# Silica solubility enhancement by ionisation

## Statement

Let water be in equilibrium with an excess of solid silica at fixed temperature and pressure. The dissolved silica consists of the monomer $\mathrm{Si(OH)_4}$ and its first two anions. Let $S_0$ be the saturation concentration of the uncharged monomer, $K_1$ and $K_2$ the first and second acid constants, and $h$ the concentration of hydrogen ions. The total solubility is

$$S = S_0\left(1+\frac{K_1}{h}+\frac{K_1K_2}{h^2}\right). \tag{1}$$

The word "neutral" in "neutral solubility" refers to the charge of the molecule. $S_0$ is the concentration of one species, and it differs from the total solubility in water of neutral pH.

Three consequences are proved below. They use the relative excess

$$E(h)=\frac{S}{S_0}-1=\frac{K_1}{h}+\frac{K_1K_2}{h^2}. \tag{2}$$

1. **Slope.** The slope of $\log_{10}S$ against pH equals the mean number $\bar n$ of protons lost per dissolved silicon. It rises with pH, is smaller than $2E$ everywhere, exceeds $1/2$ from $\mathrm{pH}=\mathrm pK_1$ upwards, and tends to 2 at high pH. The curve is therefore flat where $E$ is small and steep above the first $\mathrm pK$.

2. **Threshold.** A chosen relative excess $\varepsilon$ is reached at
$$h_\varepsilon=\frac{K_1+\sqrt{K_1^2+4\varepsilon K_1K_2}}{2\varepsilon}. \tag{3}$$

3. **Pure water in a silica vessel.** If no other acid, base or salt is present, the dissolving silica itself lowers the pH. With $K_w$ the ion product of water and $A=K_w+K_1S_0$, the final hydrogen-ion concentration $h_v$ and excess $E_v=E(h_v)$ obey
$$\sqrt A<h_v<\sqrt A+K_2, \tag{4}$$
$$\frac{K_1}{\sqrt A+K_2}<E_v<\frac{K_1}{\sqrt A}\left(1+\frac{K_2}{\sqrt A}\right). \tag{5}$$

## Premises and conventions

**Concentrations.** Every concentration is divided by the unit concentration $c^\circ$ of one mole per litre. The symbols $S$, $S_0$, $h$, $K_1$, $K_2$ and $K_w$ are thus pure numbers, and the value of $S$ is the concentration in mol/L. The pH is $-\log_{10}h$, and $\mathrm pK_i=-\log_{10}K_i$.

**Ideal dilute solution.** Each solute $i$ with relative concentration $s_i$ has the chemical potential $\mu_i=\mu_i^\circ+RT\ln s_i$. The solvent has the chemical potential $\mu_w$ of pure water.

**Solid.** The solid is pure $\mathrm{SiO_2}$ of one phase, with chemical potential $\mu_s$. Some of it remains at equilibrium.

**Species.** The dissolved forms are $\mathrm{Si(OH)_4}$, $\mathrm{SiO(OH)_3^-}$ and $\mathrm{SiO_2(OH)_2^{2-}}$, with relative concentrations $s_0$, $s_1$ and $s_2$. The index counts the protons lost. Polymers and complexes with metal ions are excluded.

**Charge balance.** For the results on the vessel, the solution is electrically neutral by itself: charge on the wall is left out. Apart from silica and water, the solution may contain a fully dissociated base that supplies a monovalent cation of relative concentration $m\ge 0$. Pure water has $m=0$.

## Proof of the solubility formula

**Step 1: the uncharged monomer.** Dissolution follows

$$\mathrm{SiO_2(s)+2\,H_2O\rightleftharpoons Si(OH)_4}.$$

At equilibrium, the chemical potentials on both sides are equal:

$$\mu_s+2\mu_w=\mu_0^\circ+RT\ln s_0 .$$

Solving for $s_0$ gives

$$s_0=\exp\!\left(\frac{\mu_s+2\mu_w-\mu_0^\circ}{RT}\right)=S_0. \tag{6}$$

The right-hand side depends on temperature and pressure, and it does not contain $h$. The solid therefore holds $s_0$ at the same value at every pH.

**Step 2: the anions.** The two successive dissociations are

$$\mathrm{Si(OH)_4\rightleftharpoons SiO(OH)_3^-+H^+},\qquad
\mathrm{SiO(OH)_3^-\rightleftharpoons SiO_2(OH)_2^{2-}+H^+}.$$

In an ideal dilute solution, their equilibrium conditions are the mass-action laws

$$K_1=\frac{h\,s_1}{s_0},\qquad K_2=\frac{h\,s_2}{s_1}.$$

Inserting $s_0=S_0$ into the first law, and its result into the second, gives

$$s_1=\frac{K_1}{h}S_0,\qquad s_2=\frac{K_2}{h}s_1=\frac{K_1K_2}{h^2}S_0. \tag{7}$$

**Step 3: the sum.** Each dissolved species contains one silicon atom, so the total solubility is $S=s_0+s_1+s_2$. Equations (6) and (7) turn this sum into equation (1). $\square$

The presence of solid is essential to Step 1. The uncharged fraction $s_0/S=1/(1+E)$ falls as the pH rises, while $s_0$ itself stays at $S_0$. Ionisation converts uncharged monomer into anions, and the solid replaces what was converted. The anions thus add to the dissolved total.

## Proof of the slope rule

Write $p$ for the pH, so that $h=10^{-p}$, and define

$$Z(p)=\frac{S}{S_0}=1+K_1\,10^{p}+K_1K_2\,10^{2p}.$$

The fractions of silicon that have lost 0, 1 and 2 protons are

$$\alpha_0=\frac1Z,\qquad \alpha_1=\frac{K_1\,10^{p}}{Z},\qquad \alpha_2=\frac{K_1K_2\,10^{2p}}{Z},$$

and the mean number of lost protons is $\bar n=\alpha_1+2\alpha_2$.

Differentiating $10^{np}$ with respect to $p$ gives $n\ln(10)\,10^{np}$. Since $S_0$ is constant,

$$\frac{d\log_{10}S}{dp}=\frac{1}{\ln 10}\,\frac{1}{Z}\frac{dZ}{dp}
=\frac{K_1\,10^{p}+2K_1K_2\,10^{2p}}{Z}=\bar n. \tag{8}$$

A second differentiation, with the quotient rule, gives

$$\frac{d\bar n}{dp}=\ln(10)\left[\alpha_1+4\alpha_2-\bar n^2\right]. \tag{9}$$

The bracket is the mean of $n^2$ minus the square of the mean of $n$. It is the variance of the number of lost protons, which is positive because all three fractions are positive. The slope therefore increases with pH.

**Flat part.** In terms of $h$, the slope is

$$\bar n=\frac{K_1/h+2K_1K_2/h^2}{1+E}.$$

The numerator is smaller than $2E$, because doubling $E$ doubles both of its terms. The denominator exceeds 1. Hence $\bar n<2E$, and a small excess implies a small slope. Since $E$ decreases as $h$ increases, a bound on $E$ at one pH holds at every lower pH too.

**Steep part.** At $h=K_1$, put $r=K_2/K_1$. Then

$$\bar n=\frac{1+2r}{2+r}>\frac12,$$

because $2+4r>2+r$. The slope increases with pH, so it exceeds $1/2$ at all higher pH as well. At $h=\sqrt{K_1K_2}$, the last term of $Z$ equals 1, and with $g=\sqrt{K_1/K_2}$ the slope is $(g+2)/(2+g)=1$. For $h\to0$, the terms in $1/h^2$ dominate numerator and denominator, and $\bar n\to2$. $\square$

## Proof of the threshold

Setting $E(h)=\varepsilon$ in equation (2) and multiplying by $h^2$ gives

$$\varepsilon h^2-K_1h-K_1K_2=0.$$

The product of the two roots is $-K_1K_2/\varepsilon$, which is negative. One root is thus positive, and it is the one with the plus sign before the square root, as in equation (3). $\square$

If $4\varepsilon K_2/K_1$ tends to zero, the square root tends to $K_1$ and equation (3) becomes $h_\varepsilon=K_1/\varepsilon$. In this limit, the threshold lies at

$$\mathrm{pH}_\varepsilon=\mathrm pK_1+\log_{10}\varepsilon .$$

The pH up to which the solubility counts as flat is therefore set by the tolerated excess and by $\mathrm pK_1$ at the temperature in question.

## Proof of the vessel result

**Step 1: charge balance.** The ion product of water gives the hydroxide concentration $K_w/h$. Positive and negative charge are equal, and the second anion counts twice:

$$h+m=\frac{K_w}{h}+s_1+2s_2 .$$

With equation (7), the base needed to hold a given $h$ is

$$m(h)=\frac{K_w+K_1S_0}{h}+\frac{2K_1K_2S_0}{h^2}-h. \tag{10}$$

Each term on the right decreases as $h$ increases. The sum runs from $+\infty$ at $h\to0$ to $-\infty$ at $h\to\infty$, so $m(h)=0$ has one positive solution. This solution is $h_v$, the state of pure water saturated with silica.

**Step 2: bounds on $h_v$.** With $m=0$ and $A=K_w+K_1S_0$, multiplying equation (10) by $h_v^2$ and rearranging gives

$$h_v\left(h_v^2-A\right)=2K_1K_2S_0. \tag{11}$$

The right-hand side is positive, hence $h_v>\sqrt A$. Let $d=h_v-\sqrt A>0$. Then $h_v^2-A=d\,(2\sqrt A+d)$, and

$$2K_1K_2S_0=h_v\,d\,(2\sqrt A+d)>\sqrt A\cdot d\cdot 2\sqrt A=2Ad .$$

It follows that

$$d<\frac{K_1S_0}{A}K_2<K_2,$$

where the last step uses $K_1S_0<A$. This proves equation (4).

**Step 3: bounds on the excess.** $E$ decreases as $h$ increases. From $h_v>\sqrt A$ follows $E_v<E(\sqrt A)$, which is the upper bound in equation (5). From $h_v<\sqrt A+K_2$ follows

$$E_v>\frac{K_1}{h_v}>\frac{K_1}{\sqrt A+K_2},$$

which is the lower bound. $\square$

The ratio of the upper to the lower bound is $(1+K_2/\sqrt A)^2$. The short expression

$$E_v\approx\frac{K_1}{\sqrt{K_w+K_1S_0}} \tag{12}$$

lies between the same two bounds, so it differs from $E_v$ by less than this factor.

**Comparison with neutral pH.** Neutral pH means equal concentrations of hydrogen and hydroxide ions, so $h_n=\sqrt{K_w}$. Because $A>K_w$, the saturated pure water has $h_v>h_n$. It is acidic, and its excess $E_v$ is smaller than $E(h_n)$. By equation (10), holding the saturated solution at neutral pH requires the base

$$m(h_n)=S_0\left(\frac{K_1}{h_n}+\frac{2K_1K_2}{h_n^2}\right).$$

## Illustration: a quartz vessel filled with neutral water

A model quartz vessel at 80 °C is filled with pure, neutral water and left until the water is saturated. The model uses these assumed parameters for that temperature:

- neutral solubility $S_0=$ 5 × 10⁻⁴, in units of mol/L
- first acid constant $K_1=$ 4 × 10⁻¹⁰
- second acid constant $K_2=$ 5 × 10⁻¹³
- ion product of water $K_w=$ 2.5 × 10⁻¹³

All results below belong to this model.

**Before dissolution.** The hydrogen-ion concentration is $h_n=\sqrt{K_w}=$ 5.00 × 10⁻⁷ mol/L, and the neutral pH is 6.30.

**After saturation.** The sum $A=K_w+K_1S_0$ is 4.50 × 10⁻¹³. The positive solution of equation (11) is $h_v=$ 6.71 × 10⁻⁷ mol/L, which corresponds to pH 6.17. Dissolved silica has lowered the pH by 0.128. The ratio of the bounds in equation (5) exceeds 1 by 1.5 × 10⁻⁶, so equation (12) reproduces the excess to the figures printed here.

The table compares this state with two others at the same temperature, in which added base holds the pH. The excess follows from equation (2), the anion concentration is $S_0E$, and the base follows from equation (10).

| State of the saturated water | pH | Excess $E$ in % | Silica anions in mol/L | Added base in mol/L |
|---|---|---|---|---|
| Pure water, no base | 6.17 | 0.0596 | 2.98 × 10⁻⁷ | none |
| Held at neutral pH | 6.30 | 0.0800 | 4.00 × 10⁻⁷ | 4.00 × 10⁻⁷ |
| Held at pH 8 | 8 | 4.00 | 2.00 × 10⁻⁵ | 4.50 × 10⁻⁵ |

In the pure-water vessel, the total solubility is $S=S_0(1+E_v)=$ 5.00298 × 10⁻⁴ mol/L. Ionisation raises it by less than one part in a thousand above $S_0$. At pH 8 the excess is 4.00 %, and by the slope rule it is smaller at every lower pH. Equation (3) with $\varepsilon=1$ places the doubling of the solubility at pH 9.40, where the curve has entered its steep part.

The plot below shows the total solubility $S$ from equation (1) and the constant $S_0$ against pH, with $S_0=$ 5 × 10⁻⁴ mol/L, $K_1=$ 4 × 10⁻¹⁰ and $K_2=$ 5 × 10⁻¹³ held fixed. At the pH of saturated pure water the two curves cannot be told apart, whereas at pH 9.40 the total is twice $S_0$ and rises steeply.

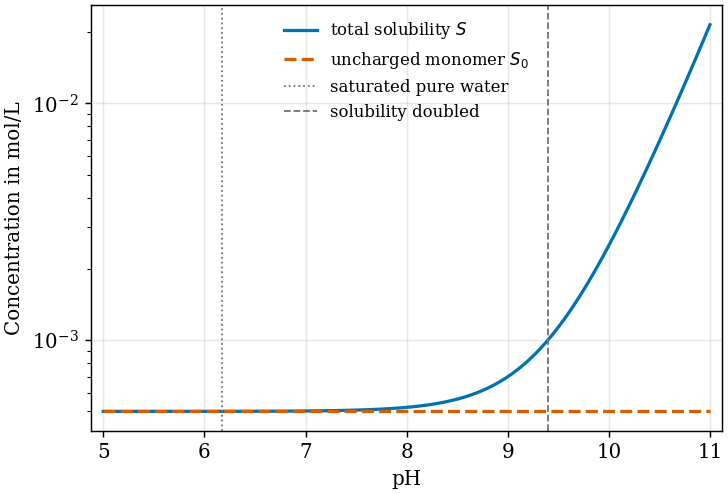

